\section*{Volkov electron in a two-colour field (800 nm + 400 nm)}

\subsection*{Problem}

Two plane waves travel along $+z$ in vacuum, both linearly polarised along $x$.

\begin{itemize}
\item Colour 1: wavelength $\lambda_1=$ 800 nm, cycle-averaged intensity $I_1=$ 2 × 10¹⁸ W/cm$^2$.
\item Colour 2: wavelength $\lambda_2=\lambda_1/2=$ 400 nm, cycle-averaged intensity $I_2=$ 10¹⁸ W/cm$^2$, relative phase $\theta$.
\item Electron: before the waves arrive it moves along $-z$ with kinetic energy $K=$ 5 MeV.
\item Constants: $mc^2=$ 0.510999 MeV, $hc=$ 1239.84 eV nm, $Z_0=1/(\varepsilon_0c)=$ 376.730 V/A.
\end{itemize}

The waves are a classical background. Their envelope depends on the phase alone, rises slowly from zero and ends in a long plateau with the stated intensities. Find

\begin{enumerate}
\item[(a)] the Dirac wave function in the wave and its quasi-momentum $q$;
\item[(b)] the field strengths $a_1$, $a_2$ and the effective mass $m_*$;
\item[(c)] the components of $q$ and the mean velocity in the plateau;
\item[(d)] the influence of $\theta$ on $q$ and on the peak energy;
\item[(e)] the photon energies that conservation of quasi-momentum permits for emission along $-z$.
\end{enumerate}

\subsection*{Conventions}

Metric $(+,-,-,-)$; $\hbar=c=1$ in derivations, with units restored in the numbers. The charge is $e=-|e|$, and $\slashed{b}=\gamma^\mu b_\mu$. The Dirac equation reads
\begin{equation}
(i\slashed{\partial}-e\slashed{A}-m)\psi=0 .
\end{equation}
The potential is $A^\mu(\phi)$ with $\phi=k\cdot x$, $k^2=0$, $k\cdot A=0$. Here $k=\omega(1,0,0,1)$ belongs to colour 1, so colour 2 has wave vector $2k$. In the plateau
\begin{equation}
eA^\mu=m\,\epsilon^\mu a(\phi),\qquad a(\phi)=a_1\cos\phi+a_2\cos(2\phi+\theta),\qquad \epsilon=(0,1,0,0).
\end{equation}
The sign of $e$ is absorbed in the origin of $\phi$ and in $\theta$. Since $\epsilon^2=-1$, $e^2A^2=-m^2a^2$. Brackets $\langle\ \rangle$ denote the average over $0\le\phi<2\pi$.

\subsection*{Solution}

\paragraph{(a) Wave function.} Let $p^2=m^2$ and $(\slashed{p}-m)u_p=0$. Claim:
\begin{equation}
\psi=\mathcal{E}\,u_p\,e^{iS},\qquad \mathcal{E}=1+\frac{e\slashed{k}\slashed{A}}{2k\cdot p},
\end{equation}
\begin{equation}
S=-p\cdot x-\int^{\phi}\!d\phi'\left[\frac{e\,p\cdot A}{k\cdot p}-\frac{e^2A^2}{2k\cdot p}\right].
\end{equation}

Step 1. Differentiating the exponential gives $-\partial^\mu S-eA^\mu=\pi^\mu$ with
\begin{equation}
\pi^\mu=p^\mu-eA^\mu+k^\mu\left[\frac{e\,p\cdot A}{k\cdot p}-\frac{e^2A^2}{2k\cdot p}\right].
\end{equation}
Differentiating $\mathcal{E}$ gives a term with $\slashed{k}\slashed{k}=k^2=0$. The Dirac equation therefore reduces to $(\slashed{\pi}-m)\mathcal{E}u_p=0$.

Step 2. From $k\cdot A=0$ follows $\slashed{A}\slashed{k}\slashed{A}=-A^2\slashed{k}$. Hence the $A^2$ terms in $\slashed{\pi}\mathcal{E}$ cancel:
\begin{equation}
\slashed{\pi}\mathcal{E}=\slashed{p}-e\slashed{A}+\frac{e\,p\cdot A}{k\cdot p}\slashed{k}+\frac{e\,\slashed{p}\slashed{k}\slashed{A}}{2k\cdot p}.
\end{equation}
Move $\slashed{p}$ to the right:
\begin{equation}
\slashed{p}\slashed{k}\slashed{A}=2(k\cdot p)\slashed{A}-2(p\cdot A)\slashed{k}+\slashed{k}\slashed{A}\slashed{p}.
\end{equation}
The terms linear in $A$ without $\slashed{p}$ cancel, and $\slashed{\pi}\mathcal{E}=\mathcal{E}\slashed{p}$. So $(\slashed{\pi}-m)\mathcal{E}u_p=\mathcal{E}(\slashed{p}-m)u_p=0$. The claim holds for every differentiable $A(\phi)$ with $k\cdot A=0$, the envelope included. Where $A=0$, $\pi=p$: the label $p$ is the momentum before the pulse.

\paragraph{Current.} Put $w=\mathcal{E}u_p$ and normalise $\bar u_pu_p=2m$. With $\bar{\mathcal{E}}=1+e\slashed{A}\slashed{k}/(2k\cdot p)$ one has $\bar{\mathcal{E}}\mathcal{E}=1$, so $\bar ww=2m$. Using $\slashed{\pi}w=mw$ and $\bar w\slashed{\pi}=m\bar w$,
\begin{equation}
\bar\psi\gamma^\mu\psi=\frac{\bar w(\slashed{\pi}\gamma^\mu+\gamma^\mu\slashed{\pi})w}{2m}=\frac{\pi^\mu}{m}\,\bar ww=2\pi^\mu .
\end{equation}

\paragraph{Quasi-momentum.} In the plateau $\langle A\rangle=0$. The bracket in $S$ has the mean $m^2\langle a^2\rangle/(2k\cdot p)$ plus a $2\pi$-periodic part of zero mean, whose integral is again periodic. Therefore
\begin{equation}
\psi=e^{-iq\cdot x}\,P(\phi),\qquad P(\phi+2\pi)=P(\phi),
\end{equation}
\begin{equation}
q^\mu=p^\mu+\frac{m^2\langle a^2\rangle}{2k\cdot p}\,k^\mu,\qquad q^2=m^2\left(1+\langle a^2\rangle\right)\equiv m_*^2 .
\end{equation}
The second relation uses $p^2=m^2$ and $k^2=0$. Averaging $\pi^\mu$ gives the same vector, so the mean current is $2q^\mu$.

For the two colours
\begin{equation}
\langle a^2\rangle=\tfrac12a_1^2+\tfrac12a_2^2+2a_1a_2\langle\cos\phi\cos(2\phi+\theta)\rangle=\tfrac12\left(a_1^2+a_2^2\right),
\end{equation}
because the product of cosines contains the harmonics $\phi$ and $3\phi$, both of zero mean.

\paragraph{(b) Field strengths and effective mass.} The electric amplitude follows from $I_j=E_j^2/(2Z_0)$. With $E=-\partial A/\partial t$ and $\omega_j=2\pi c/\lambda_j$,
\begin{equation}
E_j=\sqrt{2Z_0I_j},\qquad a_j=\frac{|e|E_j}{mc\,\omega_j}=\frac{|e|E_j\lambda_j}{2\pi mc^2}.
\end{equation}

\begin{itemize}
\item $E_1=$ 3.88 kV/nm, $|e|E_1\lambda_1=$ 3.11 MeV, $a_1=$ 0.967.
\item $E_2=$ 2.74 kV/nm, $|e|E_2\lambda_2=$ 1.10 MeV, $a_2=$ 0.342.
\end{itemize}

Hence $\langle a^2\rangle=$ 0.526, and
\begin{equation}
m_*c^2=mc^2\sqrt{1+\langle a^2\rangle}=0.631\ \mathrm{MeV}.
\end{equation}
Since $a_j^2\propto I_j\lambda_j^2$, colour 2 supplies 11.1 % of $\langle a^2\rangle$, against 33.3 % of the intensity.

\paragraph{(c) Quasi-momentum of the electron.} Before the pulse
\begin{equation}
p^0c=mc^2+K=5.5110\ \mathrm{MeV},\qquad p_zc=-\sqrt{(p^0c)^2-(mc^2)^2}=-5.4873\ \mathrm{MeV}.
\end{equation}
Define $L=p^0c-p_zc=$ 10.998 MeV. As $k\cdot p=\omega(p^0-p_z)$ in natural units, the factor $\omega$ cancels in $k^\mu/(k\cdot p)$. Both components $q^0c$ and $q_zc$ receive the shift
\begin{equation}
\Delta=\frac{(mc^2)^2\langle a^2\rangle}{2L}=6.25\ \mathrm{keV}.
\end{equation}
Thus
\begin{equation}
q^0c=5.5172\ \mathrm{MeV},\qquad q_zc=-5.4810\ \mathrm{MeV},\qquad q_x=q_y=0 .
\end{equation}
The ratio of mean current to mean density gives the mean velocity
\begin{equation}
\frac{\bar v_z}{c}=\frac{q_z}{q^0}=-0.99343,\qquad\text{before the pulse}\quad \frac{v_z}{c}=\frac{p_z}{p^0}=-0.99569.
\end{equation}
The wave slows the oncoming electron on average, although its mean energy rises by $\Delta$.

\paragraph{(d) Relative phase.} $\langle a^2\rangle$ does not contain $\theta$, so neither do $q$ and $m_*$. The instantaneous energy does. For this electron $p\cdot A=0$, and
\begin{equation}
\pi^0c=p^0c+\frac{(mc^2)^2a^2(\phi)}{2L}.
\end{equation}

For $\theta=0$ the maximum of $|a|$ is $a_1+a_2=$ 1.31, reached at $\phi=0$.

For $\theta=\pi/2$, $a=a_1\cos\phi-a_2\sin2\phi$. The bound $|a|\le a_1|\cos\phi|+a_2|\sin2\phi|$ is attained for $\phi=-y$ with $0\le y\le\pi/2$. With $\sigma=\sin y$ the extremum obeys $4a_2\sigma^2+a_1\sigma-2a_2=0$, so
\begin{equation}
\sigma=\frac{-a_1+\sqrt{a_1^2+32a_2^2}}{8a_2}=0.437,\qquad |a|_{\max}=\sqrt{1-\sigma^2}\,(a_1+2a_2\sigma)=1.14.
\end{equation}

The peak energy gain $\pi^0c-p^0c$ is 20.3 keV for $\theta=0$ and 15.4 keV for $\theta=\pi/2$. The mean gain is 6.25 keV in both cases.

For $\theta=0$ the energy gain has one dominant peak per period, at $\phi=0$, whereas for $\theta=\pi/2$ it has two equal, lower peaks. The curves show $\pi^0c-p^0c$ over one period of $\phi$ in the plateau, with $K=$ 5 MeV, $I_1=$ 2 × 10¹⁸ W/cm$^2$ and $I_2=$ 10¹⁸ W/cm$^2$ held fixed. The horizontal line marks the mean gain $\Delta$ common to both phases.

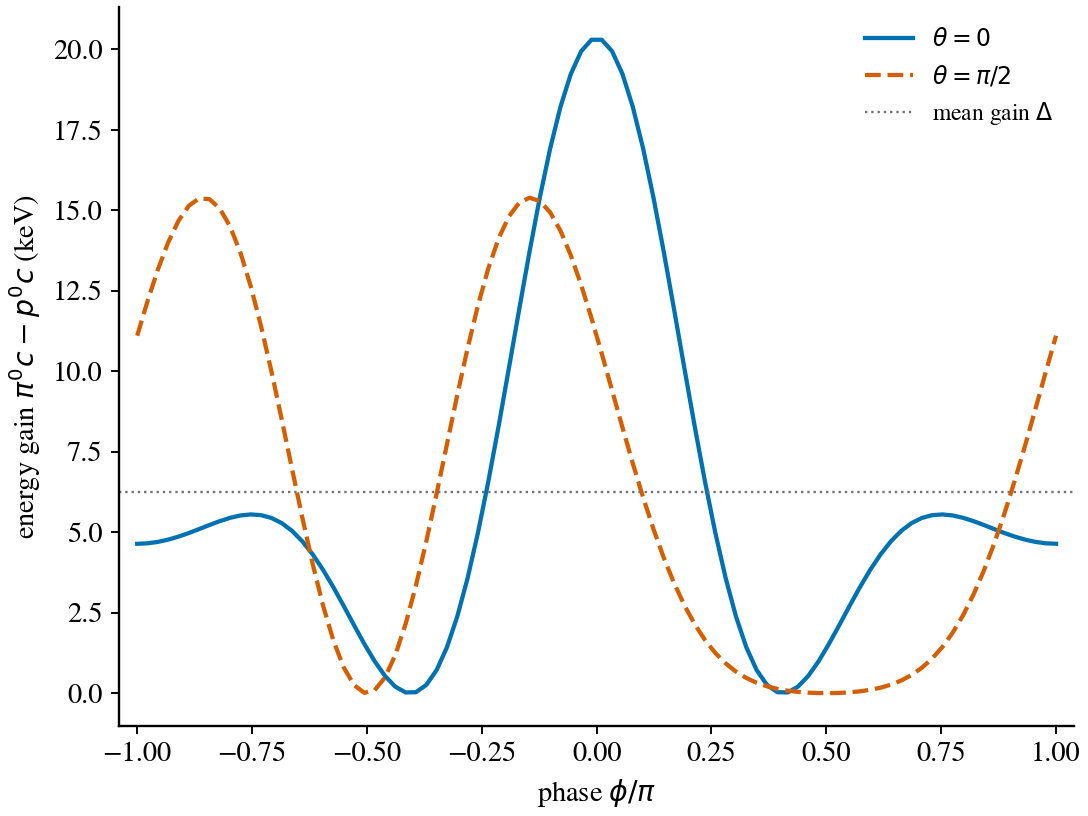

\paragraph{(e) Permitted photon energies.} Treat the emission of one photon $k'$ to first order, in a plateau idealised as unlimited. The amplitude contains $\bar\psi_{p'}$, $\psi_p$ and $e^{ik'\cdot x}$. Their periodic factors have a joint Fourier series in $e^{-is\phi}$ with integer $s$, and the integral over $x$ gives
\begin{equation}
q+sk=q'+k' .
\end{equation}
Both electron states lie in the same wave, so $q'^2=q^2=m_*^2$. Squaring $q'=q+sk-k'$ and using $k\cdot q=k\cdot p$ gives
\begin{equation}
s\,k\cdot p=k'\cdot(q+sk).
\end{equation}
For emission along $-z$, $k'=\omega'(1,0,0,-1)$. Then $k'\cdot k=2\omega\omega'$. Since $q^0-q_z=p^0-p_z$,
\begin{equation}
k'\cdot q=\omega'(q^0+q_z)=\frac{\omega' m_*^2}{p^0-p_z}.
\end{equation}
With units restored,
\begin{equation}
\hbar\omega'_s=\frac{s\,\hbar\omega\,L^2}{(m_*c^2)^2+2s\,\hbar\omega L},\qquad \hbar\omega=\frac{hc}{\lambda_1}=1.55\ \mathrm{eV}.
\end{equation}

\begin{itemize}
\item $s=1$: $\hbar\omega'_1=$ 470 eV.
\item $s=2$: $\hbar\omega'_2=$ 941 eV.
\end{itemize}

With $m$ in place of $m_*$ the first value would be 718 eV: the effective mass lowers the photon energy. The $s=2$ value belongs equally to two photons of colour 1 and to one photon of colour 2, since both transfer $2k$. None of these energies depends on $\theta$.

\subsection*{Results}

\begin{center}
\begin{tabular}{ll}
$a_1,\ a_2$ & 0.967, 0.342\\
$\langle a^2\rangle$ & 0.526\\
$m_*c^2$ & 0.631 MeV\\
$q^0c,\ q_zc$ & 5.5172 MeV, −5.4810 MeV\\
$\bar v_z/c$ & −0.99343\\
$\hbar\omega'_1,\ \hbar\omega'_2$ & 470 eV, 941 eV
\end{tabular}
\end{center}